# Harmonic-sum law for multi-finger layout stress

Two active-area edges that push inward with force $F$ per width on an isotropic half-space produce, averaged over $N$ gates of pitch $p$, the lateral surface stress

$$\bar\sigma=-\frac{4F}{\pi N p}\left[\psi\!\left(N+\frac ap\right)-\psi\!\left(\frac ap\right)\right].$$

Here $a$ is the distance from an edge to the centre of the nearest gate, and $\psi$ is the digamma function. At fixed $F$, $a$ and $p$, the magnitude falls asymptotically as $\ln N/N$. The derivation finds the stress of one edge, adds the two edges, and sums over the gates.

## Premises and conventions

- The solid fills $z\ge 0$, with $z$ pointing into it. It is homogeneous, isotropic and linearly elastic, and strains are small.
- The gates run along $y$. Nothing depends on $y$, and $\varepsilon_{yy}=\varepsilon_{xy}=\varepsilon_{yz}=0$ (plane strain).
- The edges are the surface lines $x=0$ and $x=L$. The left edge exerts the tangential force $+F$ on the solid and the right edge $-F$, each per unit length along $y$, with $F>0$.
- The rest of the surface is free of traction, there are no body forces, and the stress vanishes far from the edges.
- Tension is positive. "Surface stress" means the component $\sigma_{xx}$ at $z=0$, and the stress at a gate is its value at the gate centre.
- Gate $i$ sits at $x_i=a+(i-1)p$ for $i=1,\dots,N$, with $a>0$ and $p>0$. Both end distances equal $a$, so $L=2a+(N-1)p$.

## Step 1: one equation for the stress

Write the stresses through an Airy function $\phi(x,z)$:

$$\sigma_{xx}=\partial_z^2\phi,\qquad \sigma_{zz}=\partial_x^2\phi,\qquad \sigma_{xz}=-\partial_x\partial_z\phi .$$

This satisfies both equilibrium equations, $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$ and $\partial_x\sigma_{xz}+\partial_z\sigma_{zz}=0$, identically.

With shear modulus $G$, Poisson ratio $\nu$ and $S=\sigma_{xx}+\sigma_{zz}=\nabla^2\phi$, Hooke's law in plane strain reads

$$2G\varepsilon_{xx}=\sigma_{xx}-\nu S,\qquad 2G\varepsilon_{zz}=\sigma_{zz}-\nu S,\qquad 2G\varepsilon_{xz}=\sigma_{xz}.$$

The strains derive from a displacement, so $\partial_z^2\varepsilon_{xx}+\partial_x^2\varepsilon_{zz}=2\,\partial_x\partial_z\varepsilon_{xz}$. Inserting the stresses gives

$$\partial_z^4\phi+\partial_x^4\phi-\nu\nabla^4\phi=-2\,\partial_x^2\partial_z^2\phi
\quad\Longrightarrow\quad (1-\nu)\nabla^4\phi=0 .$$

Since $\nu<1$, $\phi$ is biharmonic: $\nabla^4\phi=0$. The elastic constants have dropped out, and the boundary conditions below contain tractions alone. The stress $\sigma_{xx}$ therefore depends on neither $G$ nor $\nu$.

## Step 2: response to a cosine traction

The outward normal of the solid at its surface is $-\hat z$. The applied tangential traction is therefore $t=-\sigma_{xz}=\partial_x\partial_z\phi$ at $z=0$.

Take $t=\cos kx$ with $k>0$ and no normal traction, and try $\phi=g(z)\sin kx$. The biharmonic equation becomes

$$\left(\frac{d^2}{dz^2}-k^2\right)^2 g=0 ,$$

whose solutions that decay with depth are $g=(A+Bz)e^{-kz}$. The two surface conditions fix the constants:

- $\sigma_{zz}=-k^2A\sin kx=0$ gives $A=0$.
- $t=kB\cos kx=\cos kx$ gives $B=1/k$.

Hence

$$\phi_k=\frac{z\,e^{-kz}\sin kx}{k},\qquad \sigma_{xx}(x,0)=\partial_z^2\phi_k\big|_{z=0}=-2\sin kx .$$

## Step 3: response to a line force

Spread the force $F$ over a small length $\epsilon>0$ by the traction

$$t_\epsilon(x)=\frac F\pi\int_0^\infty e^{-\epsilon k}\cos kx\,dk=\frac{F}{\pi}\,\frac{\epsilon}{x^2+\epsilon^2},
\qquad \int_{-\infty}^{\infty}t_\epsilon\,dx=F .$$

By linearity, the same superposition of the $\phi_k$ gives its Airy function:

$$\phi=\frac{Fz}{\pi}\int_0^\infty e^{-(z+\epsilon)k}\,\frac{\sin kx}{k}\,dk=\frac{Fz}{\pi}\arctan\frac{x}{z+\epsilon}.$$

Its second derivatives fall off as the inverse distance, so the stress vanishes at infinity as required.

This solution is unique. For the difference of two solutions, the surface is free of traction, so $\partial_x^2\phi=\partial_x\partial_z\phi=0$ at $z=0$. After subtraction of a linear function, which carries no stress, $\phi=\partial_z\phi=0$ there. Duffin's reflection

$$\phi(x,-z)=-\phi(x,z)+2z\,\partial_z\phi(x,z)-z^2\nabla^2\phi(x,z)$$

then extends $\phi$ to a biharmonic function on the whole plane. Because the stresses vanish at infinity, the extended function grows more slowly than the square of the distance. Liouville's theorem for biharmonic functions makes it linear, so the difference in stress is zero.

Differentiating $\phi$ twice in $z$ at the surface gives

$$\sigma_{xx}(x,0)=-\frac{2F}{\pi}\,\frac{x}{x^2+\epsilon^2}\;\xrightarrow{\ \epsilon\to0\ }\;-\frac{2F}{\pi x}\qquad(x\neq0).$$

A tangential line force compresses the surface ahead of it and stretches the surface behind it.

## Step 4: two edges

The left edge contributes $-2F/(\pi x)$. For the right edge, replace $F$ by $-F$ and $x$ by $x-L$, which gives $2F/[\pi(x-L)]=-2F/[\pi(L-x)]$. For $0<x<L$ the sum is

$$\sigma_{xx}(x,0)=-\frac{2F}{\pi}\left(\frac1x+\frac1{L-x}\right).$$

Both terms are compressive between the edges. With $\alpha=a/p$ and $L-x_i=a+(N-i)p$, the stress at gate $i$ is

$$\sigma_i=-\frac{2F}{\pi p}\left(\frac1{\alpha+i-1}+\frac1{\alpha+N-i}\right).$$

Exchanging $i$ and $N+1-i$ swaps the two terms, so $\sigma_i=\sigma_{N+1-i}$. For even $N$ this exchange also maps odd-numbered gates onto even-numbered ones. Two devices that take alternate gates therefore have equal mean stress.

## Step 5: the mean over the gates

As $i$ runs from 1 to $N$, each of the two terms runs through the same set of values, once in each direction. The mean is therefore

$$\bar\sigma=\frac1N\sum_{i=1}^N\sigma_i=-\frac{4F}{\pi Np}\,S_N,\qquad S_N=\sum_{j=0}^{N-1}\frac1{\alpha+j}.$$

The digamma function obeys $\psi(s+1)-\psi(s)=1/s$. Setting $s=\alpha+j$ and adding the equations for $j=0,\dots,N-1$, all intermediate terms cancel:

$$S_N=\psi(N+\alpha)-\psi(\alpha).$$

This is the stated law. For $a=p$ the sum is the harmonic number $1+\tfrac12+\dots+\tfrac1N$.

## Step 6: dependence on the number of gates

Keep $F$, $a$ and $p$ fixed. The ratio $S_N/N$ is the average of the first $N$ terms of a strictly decreasing sequence, so $|\bar\sigma|$ decreases with every added gate.

For the rate, compare the sum with the integral of the decreasing function $1/(\alpha+u)$:

$$\ln\!\left(1+\frac N\alpha\right)<S_N\le\frac1\alpha+\ln\!\left(1+\frac{N-1}\alpha\right).$$

Divided by $\ln N$, both bounds tend to 1 as $N\to\infty$. Hence $S_N/\ln N\to1$ and

$$\bar\sigma\sim-\frac{4F}{\pi p}\,\frac{\ln N}{N}\qquad(N\to\infty).$$

The number of gates $N$ is varied in the figure at fixed $F$, $p$ and $a$, with $\alpha=$ 0.750, and the magnitude of the mean stress is compared with its asymptotic form, both in units of $4F/(\pi p)$. The full law lies above the asymptote, by a factor of 1.48 at $N=10$, and the two curves approach each other only slowly as gates are added.

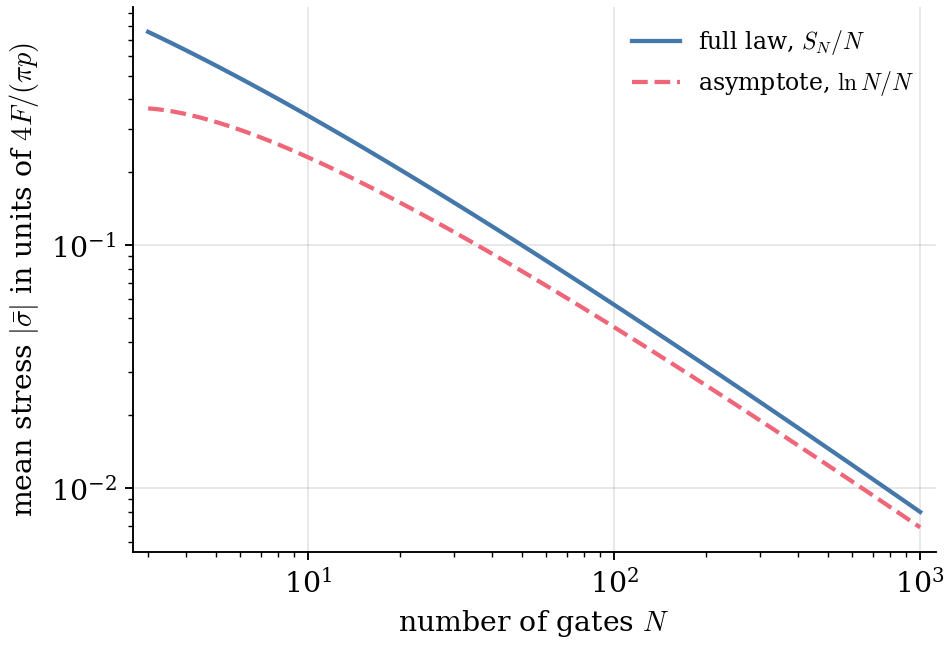

## Illustration: a ten-finger silicon current mirror

Consider a mirror with 10 fingers, one gate each, at pitch $p=$ 200 nm and end distance $a=$ 150 nm, so that $\alpha=$ 0.750. The edge force per width is assumed to be $F=$ 40 N/m.

Isotropy requires $2C_{44}/(C_{11}-C_{12})=1$. The compiled silicon constants (Oses 2018) give 1.56 for this ratio, so the stresses below belong to the isotropic model and not to crystalline silicon.

The bracket in the law is $S_{10}=$ 3.41, and the mean stress is

$\bar\sigma=$ −86.9 MPa.

The logarithm alone, $\ln N=$ 2.30, is smaller than $S_{10}$, so at this finger count the full digamma expression is used. The individual stresses from Step 4 are:

| Fingers | $\sigma_i$ (MPa) |
|---|---|
| 1 and 10 | −183 |
| 2 and 9 | −87.3 |
| 3 and 8 | −62.7 |
| 4 and 7 | −52.8 |
| 5 and 6 | −48.9 |

Let fingers 5 and 6 form the reference device and the other eight the output device, for a nominal current ratio of 4. The reference stress is $\sigma_{\rm ref}=\sigma_5=\sigma_6$. Since the ten stresses add up to $10\bar\sigma$, the mean output stress is

$$\sigma_{\rm out}=\frac{10\,\bar\sigma-2\,\sigma_{\rm ref}}{8},$$

which equals −96.4 MPa.

As a model of the current, let all fingers be identical without stress and share the same bias, and let each carry $I_0(1+\kappa\sigma_i)$ with an assumed coefficient $\kappa=$ 0.3 GPa$^{-1}$. Adding the finger currents of each device gives the ratio

$$M=\frac{8\,(1+\kappa\sigma_{\rm out})}{2\,(1+\kappa\sigma_{\rm ref})}.$$

The result is $M=$ 3.942, a relative deviation of −1.45 % from the nominal ratio. The output current is too low because its fingers are, on average, more compressed than the central pair.